# Splitting parameter (Ewald summation)

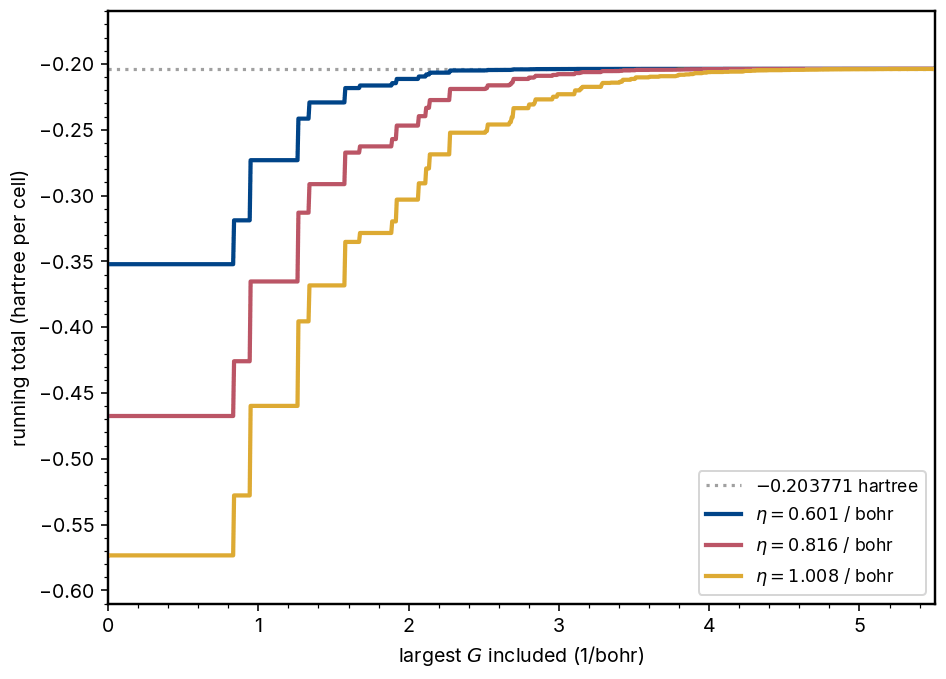

The **splitting parameter** $\eta$ sets how an Ewald sum divides the electrostatic energy of a periodic array of charges between real and reciprocal space. Each point charge is assigned a Gaussian cloud, narrower for larger $\eta$. The smooth clouds are summed over reciprocal lattice vectors of length $G$, and the short-ranged remainder over neighbours. The example is a model crystal: one unit point charge per cell in a uniform neutralising background, on a simple cubic lattice stretched along one axis.

## Why the total is independent of $\eta$

The reciprocal sum includes each cloud's interaction with itself, which must be removed by a self term, $-\eta/\sqrt{\pi}$ in hartree. The curves include this correction from the outset, so a narrower cloud starts lower.

Between the blue and yellow curves, the self term changes by $(1.008-0.601)/\sqrt{\pi}\approx0.23$ hartree. The gap at the left edge is slightly smaller, because the background correction shifts the other way by about 0.01 hartree. The staircases then close this gap completely. Their risers stand at the same $G$, fixed by the lattice; $\eta$ changes only their heights.

The first two risers also reveal the stretch. In an unstretched cubic lattice they would coincide; here the ratio of their positions gives the ratio of the cell edges.

## Choice of $\eta$

Each reciprocal term carries the factor $e^{-G^2/4\eta^2}$, so the cutoff needed grows roughly in proportion to $\eta$. The blue curve nearly meets the dotted line at $G\approx2.5$ bohr$^{-1}$. Scaling by $1.008/0.601\approx1.68$ predicts about 4.2 bohr$^{-1}$ for yellow, which can be checked on the figure. Since the number of vectors grows as the cube of the cutoff, yellow needs nearly five times as many.

For all three curves the neighbour sum is below $10^{-8}$ hartree. Lowering $\eta$ much further would shift work into that sum.

Time and hardware: the run behind this took 0.03 s on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
